# Debye-length cutoff of the built-in field enhancement

A weak sinusoidal modulation of ionised donors, with wavenumber $k$ on a uniform density $C$, decays as $\exp(-k^2D_{\rm eff}t)$ with

$$
D_{\rm eff}=D\left[1+\frac{C}{n+p}\,\frac{1}{1+k^2L^2}\right],\qquad
L^2=\frac{\varepsilon k_BT}{q^2(n+p)} .\tag{1}
$$

Here $D$ is the donor diffusivity in the uniform background, $n$ and $p$ are the background electron and hole densities at the anneal temperature, $\varepsilon$ is the permittivity, and $q>0$ is the elementary charge. The second term in the bracket is the enhancement by the built-in field. It has its full value for $kL\ll1$, half of it at $kL=1$, and tends to zero for $kL\gg1$.

The result is derived twice below. The first derivation follows the potential and the donor flux. The second uses neither a potential equation nor a drift law: it finds the free energy of the modulation and the rate at which friction consumes it.

## 1. Model and conventions

All densities vary along $x$ and are averages over the planes normal to $x$. The donors are singly ionised, and their density is

$$
N(x,t)=C+c(t)\cos kx,\qquad |c|\ll C .\tag{2}
$$

The temperature $T$, the permittivity and the intrinsic density $n_i$ are uniform, and no external field is applied. The background is neutral and in equilibrium:

$$
n-p=C,\qquad np=n_i^2 .
$$

Since $(n+p)^2=(n-p)^2+4np$, these two conditions give

$$
n+p=\sqrt{C^2+4n_i^2}.\tag{3}
$$

Electrons and holes obey Boltzmann statistics and adjust to the momentary donor profile. The symbols $n$ and $p$ denote background values throughout; local values are written as background plus deviation. The donor diffusivity may depend smoothly on the local carrier density, as it does when charged point defects in local equilibrium carry the donors. $D$ without an argument is its value in the background.

## 2. First derivation: potential and flux

### The potential of the modulation

Let $\phi$ be the electrostatic potential, set to zero in the uniform background, and let $u=q\phi/k_BT$. With uniform electrochemical potentials the local carrier densities are $n e^{u}$ and $p e^{-u}$. Poisson's equation reads

$$
\frac{\varepsilon k_BT}{q}\,\frac{\partial^2u}{\partial x^2}
=-q\left(C+c\cos kx+p\,e^{-u}-n\,e^{u}\right).
$$

To first order in $u$ the exponentials give $p-n-(n+p)u$, and $p-n$ cancels $C$. Division by $q(n+p)$ leaves

$$
L^2\frac{\partial^2u}{\partial x^2}=u-\frac{c}{n+p}\cos kx .\tag{4}
$$

The homogeneous solutions $e^{\pm x/L}$ are not periodic, so the periodic solution is unique. Inserting $u=U\cos kx$ gives $-k^2L^2U=U-c/(n+p)$, hence

$$
U=\frac{c}{n+p}\,\frac{1}{1+k^2L^2}.\tag{5}
$$

Because $n+p\ge C$, equation (5) implies $|U|\le|c|/C$. The condition $|c|\ll C$ therefore also secures the expansion in $u$.

### The donor flux

A donor ion of charge $+q$ has the mobility $qD/k_BT$ by the Einstein relation. In the field $-\partial\phi/\partial x$ its drift adds to diffusion, and the total flux is

$$
J=-D_{\rm loc}\left(\frac{\partial N}{\partial x}+N\frac{\partial u}{\partial x}\right),\tag{6}
$$

where $D_{\rm loc}$ is the local diffusivity. Both terms in the bracket are of first order in $c$. The deviation of $D_{\rm loc}$ from $D$ is also of first order, so it enters the flux at second order and drops out. For the same reason $N$ in front of $\partial u/\partial x$ becomes $C$. A concentration-dependent diffusivity thus acts on a weak modulation through its background value.

With $N$ from (2) and $u=U\cos kx$ the flux is

$$
J=Dk\,(c+CU)\sin kx .
$$

For $c>0$ the potential has its maxima at the donor maxima, since $U$ has the sign of $c$. The field drives the positive ions away from these maxima, in the same direction as diffusion.

### The decay rate

Continuity, $\partial N/\partial t=-\partial J/\partial x$, gives

$$
\frac{dc}{dt}=-Dk^2(c+CU).
$$

Inserting (5) yields

$$
\frac{dc}{dt}=-k^2D\left[1+\frac{C}{n+p}\frac{1}{1+k^2L^2}\right]c ,
$$

which is an exponential decay with the effective diffusivity (1).

## 3. Second derivation: free energy and friction

### The free energy to second order

Treat donors, electrons and holes as three ideal gases that interact through the energy of their macroscopic field. The free energy per volume consists of the ideal part of each gas, the band-edge energies of the carriers, and the field energy $\varepsilon\mathcal E^2/2$.

The carriers are now free to take any periodic deviations from the background. The terms linear in these deviations vanish. For the donors this follows from their fixed number. For the carriers, neutrality over a period requires equal mean changes of the electron and hole numbers, and the sum of the electron and hole chemical potentials is zero in equilibrium.

The quadratic terms separate into Fourier components. A component to which the donors do not contribute has its minimum at zero amplitude. The components that remain are

$$
\delta n=a\cos kx,\qquad \delta p=b\cos kx .
$$

The ideal free energy $k_BT\,N(\ln N-1)$, up to terms linear in $N$, has the second derivative $k_BT/N$. A deviation $c\cos kx$ of the donors therefore costs $k_BTc^2\cos^2kx/(2C)$ per volume, or $k_BTc^2/(4C)$ on average over a period. The carriers contribute in the same way.

The charge density is $qs\cos kx$ with $s=c+b-a$. Gauss's law gives the field $\mathcal E=(qs/\varepsilon k)\sin kx$, and its average energy density is $q^2s^2/(4\varepsilon k^2)$. The excess free energy per volume is

$$
f=\frac{k_BT}{4}\left[\frac{c^2}{C}+\frac{a^2}{n}+\frac{b^2}{p}+g\,s^2\right],
\qquad g=\frac{q^2}{\varepsilon k_BT\,k^2}.\tag{7}
$$

The definition of $L$ gives $(n+p)g=1/(k^2L^2)$.

### Elimination of the carriers

At a given $c$ the carriers minimise $f$. Since $\partial s/\partial a=-1$ and $\partial s/\partial b=1$, the conditions are

$$
a=n\,g\,s,\qquad b=-p\,g\,s .
$$

The quadratic form is positive definite, so this stationary point is the minimum. Substitution into $s=c+b-a$ gives $s=c-(n+p)gs$, or

$$
s=\frac{c}{1+(n+p)g}=\frac{k^2L^2}{1+k^2L^2}\,c .\tag{8}
$$

The carrier terms in (7) sum to $(n+p)g^2s^2$. Together with the field term they make

$$
g s^2\left[1+(n+p)g\right]=g\,s\,c=\frac{c^2}{n+p}\,\frac{1}{1+k^2L^2}.
$$

The minimum free energy is therefore

$$
f_{\min}=\frac{k_BT\,c^2}{4C}\,H,\qquad
H=1+\frac{C}{n+p}\,\frac{1}{1+k^2L^2}.\tag{9}
$$

The factor $H$ measures how much stiffer the charged donor gas is than an uncharged ideal gas against a modulation of wavenumber $k$.

### Friction and the decay rate

A donor that moves with mean velocity $v$ experiences the friction force $k_BTv/D$. Donors of density $C$ then dissipate the power $k_BTCv^2/D=k_BTJ^2/(DC)$ per volume. Continuity fixes the flux for a given rate $\dot c=dc/dt$:

$$
J=-\frac{\dot c}{k}\sin kx .
$$

A uniform flux is absent because the donors have no net drift. The average dissipated power per volume is

$$
\Phi=\frac{k_BT\,\dot c^2}{2DCk^2}.\tag{10}
$$

Onsager's variational principle for isothermal, overdamped motion near equilibrium states that the actual rate minimises $\dot f_{\min}+\Phi/2$ at fixed $c$. From (9) and (10),

$$
\dot f_{\min}+\frac{\Phi}{2}=\frac{k_BT}{2C}\left[H\,c\,\dot c+\frac{\dot c^2}{2Dk^2}\right].
$$

The derivative with respect to $\dot c$ vanishes at

$$
\dot c=-k^2D\,H\,c .
$$

With $H$ from (9) this is the decay law with the effective diffusivity (1). At this rate $\Phi=-\dot f_{\min}$, so friction consumes the free energy that the modulation releases.

## 4. What each route assumes

**Both routes** assume complete ionisation, Boltzmann carriers, uniform $T$, $\varepsilon$ and $n_i$, a weak modulation, and carriers that follow the donors without delay. Both treat the charge as a smooth density and leave out correlations between the positions of individual donors.

**The flux route** assumes equation (6), in which diffusion and drift add locally and are linked by the Einstein relation. It also takes the Boltzmann factors $e^{\pm u}$ as its starting point. It needs no free energy and no variational principle.

**The free-energy route** assumes that the free energy is the sum of ideal parts and field energy, and that Onsager's principle governs the donors. It needs no carrier distribution in a given potential. The minimum delivers it: $a/n=-b/p=gs$, and by (5) and (8) the product $gs$ equals $U$. The Einstein relation enters through the friction coefficient.

The second route also shows how the result changes for other carrier statistics. If the local free energy of the electrons has the curvature $k_BT/\nu_n$ in place of $k_BT/n$, and that of the holes $k_BT/\nu_p$ in place of $k_BT/p$, the algebra from (7) to (9) is unchanged. The sum $n+p$ is then replaced by $\nu_n+\nu_p$, both in the prefactor and in $L^2$.

The premise of carriers without delay can be relaxed as well. Let species $i$ have charge number $z_i$, background density $N_i$, diffusivity $D_i$ and amplitude $\sqrt{N_i}\,w_i$. Linear drift and diffusion of donors, electrons and holes, without recombination, give

$$
\dot w_i=-k^2D_i\left[w_i+\frac{1}{k^2L^2}\sum_j z_iz_j\frac{\sqrt{N_iN_j}}{n+p}\,w_j\right].\tag{11}
$$

This system has three decay rates. When the carrier diffusivities grow without bound at fixed $D$, the brackets for electrons and holes must vanish in the slowest mode. These are the two minimum conditions of Section 3, and the slowest rate becomes $k^2DH$.

## 5. Consequences

### Long and short periods

For $kL\to0$ equations (1) and (3) give the enhancement under local neutrality,

$$
\frac{D_{\rm eff}}{D}\to1+\frac{C}{\sqrt{C^2+4n_i^2}} .
$$

This factor lies between 1 and 2 and approaches 2 for $C\gg n_i$. By (8) the net charge amplitude $s$ then tends to zero: the carriers copy the donor modulation.

For $kL\to\infty$ the net charge amplitude tends to $c$, so the carriers remain uniform and the donor charge is unscreened. The potential nevertheless vanishes, because (5) becomes $U\to q^2c/(\varepsilon k_BTk^2)$. The drift flux becomes small against the diffusion flux, and $D_{\rm eff}\to D$.

### The field's share of the decay rate

The enhancement of the diffusivity vanishes at short periods, but the field's contribution to the decay rate does not. From (1),

$$
k^2(D_{\rm eff}-D)=\frac{DC}{n+p}\,\frac{k^2}{1+k^2L^2}
\;\longrightarrow\;\frac{q^2DC}{\varepsilon k_BT}\qquad(kL\to\infty).\tag{12}
$$

The contribution rises monotonically with $k$ and saturates. The donors have the ionic conductivity $\sigma_D=q^2DC/k_BT$, so the limit is $\sigma_D/\varepsilon$, their inverse dielectric relaxation time. It contains neither $n$ nor $p$ explicitly. The diffusive part $k^2D$ grows without bound, and this is why the relative enhancement disappears.

### A straight-line form

Equation (1) can be rearranged to

$$
\left(\frac{D_{\rm eff}}{D}-1\right)^{-1}=\frac{n+p}{C}+\frac{\varepsilon k_BT}{q^2C}\,k^2 .\tag{13}
$$

Plotted against $k^2$ at fixed doping and temperature, the left side is a straight line. The ratio of slope to intercept is $L^2$.

## 6. An arsenic superlattice in silicon

Consider a model of silicon at 900 °C with a mean arsenic density of 10¹⁹ cm$^{-3}$ and a sinusoidal modulation of period 20 nm. The modulation amplitude is 0.02 of the mean density. The intrinsic density is assumed to be 4 × 10¹⁸ cm$^{-3}$ and the background diffusivity of arsenic is assumed to be 10⁻¹⁶ cm$^2$/s. The static dielectric constant is 11.7 (compiled value for 300 K, Ioffe Institute); the model assumes the same value at the anneal temperature. The results below belong to this model.

Equation (3) gives $n+p=$ 1.28 × 10¹⁹ cm$^{-3}$, and the screening length follows as $L=$ 2.26 nm. For the chosen period $kL=$ 0.710, which is below 1, so more than half of the full field enhancement remains. In numbers,

- under local neutrality, $D_{\rm eff}/D=$ 1.78;
- with the cutoff, $D_{\rm eff}/D=$ 1.52;
- the amplitude $U$ of the reduced potential is 0.0104, smaller than the relative donor amplitude.

The modulation falls by a factor $e$ in 667 s. Local neutrality would give 569 s, and diffusion without a field 1010 s. The neutral formula thus overstates the decay rate by 17.2 percent. If it were used to extract $D$ from the decay of this modulation, the value found would be 0.853 times the true one.

The dependence on period at the same doping and temperature is as follows.

| Period (nm) | $kL$ | $D_{\rm eff}/D$ | Decay time (s) |
|---:|---:|---:|---:|
| 5 | 2.84 | 1.09 | 58.3 |
| 10 | 1.42 | 1.26 | 201 |
| 20 | 0.710 | 1.52 | 667 |
| 40 | 0.355 | 1.69 | 2390 |
| 80 | 0.177 | 1.76 | 9230 |

The enhancement is half its full value at the period $2\pi L=$ 14.2 nm. The two shortest periods in the table are the fourth and second harmonics of the 20 nm superlattice. Because the equations are linear in the modulation, the harmonics of a weak periodic profile decay independently, each with $D_{\rm eff}$ at its own wavenumber. A weak profile with sharp layers therefore has a different field enhancement for each harmonic.

The cutoff factor $1/(1+k^2L^2)$ in (1) is illustrated by plotting $D_{\rm eff}/D$ against the modulation period, with the mean arsenic density held at 10¹⁹ cm$^{-3}$, the intrinsic density at 4 × 10¹⁸ cm$^{-3}$ and the temperature at 900 °C. At long periods the curve approaches the value for local neutrality; towards short periods it falls through the halfway point at $2\pi L$ and approaches 1, the value for diffusion without a field.

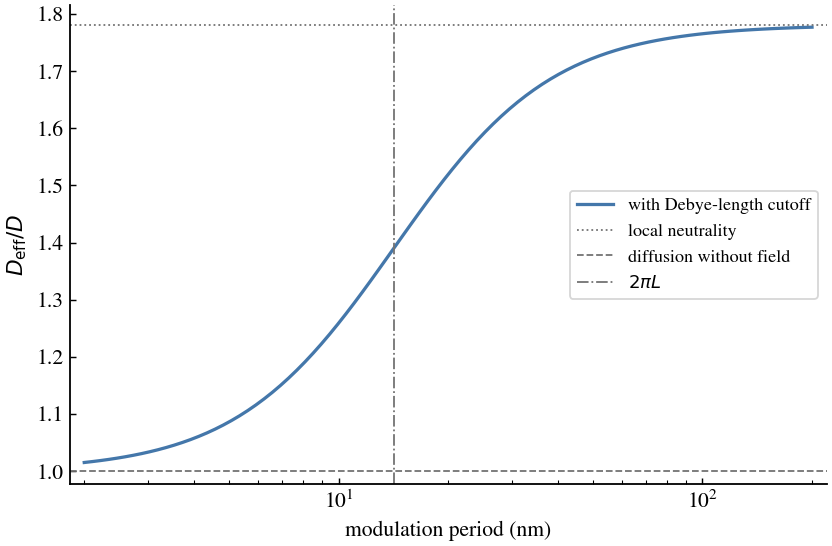

The premise of fast carriers can be tested with (11). For an assumed ratio of 10⁷ between the diffusivity of either carrier and that of the donors, the slowest decay rate in units of $k^2D$ is 1.5193. Equation (1) gives 1.5193.

The length $C^{-1/3}$, a measure of the distance between donors, is 4.64 nm and exceeds $L$. The smooth charge density of Section 4 is therefore a premise of this example: it does not follow from a large number of donors within a screening length.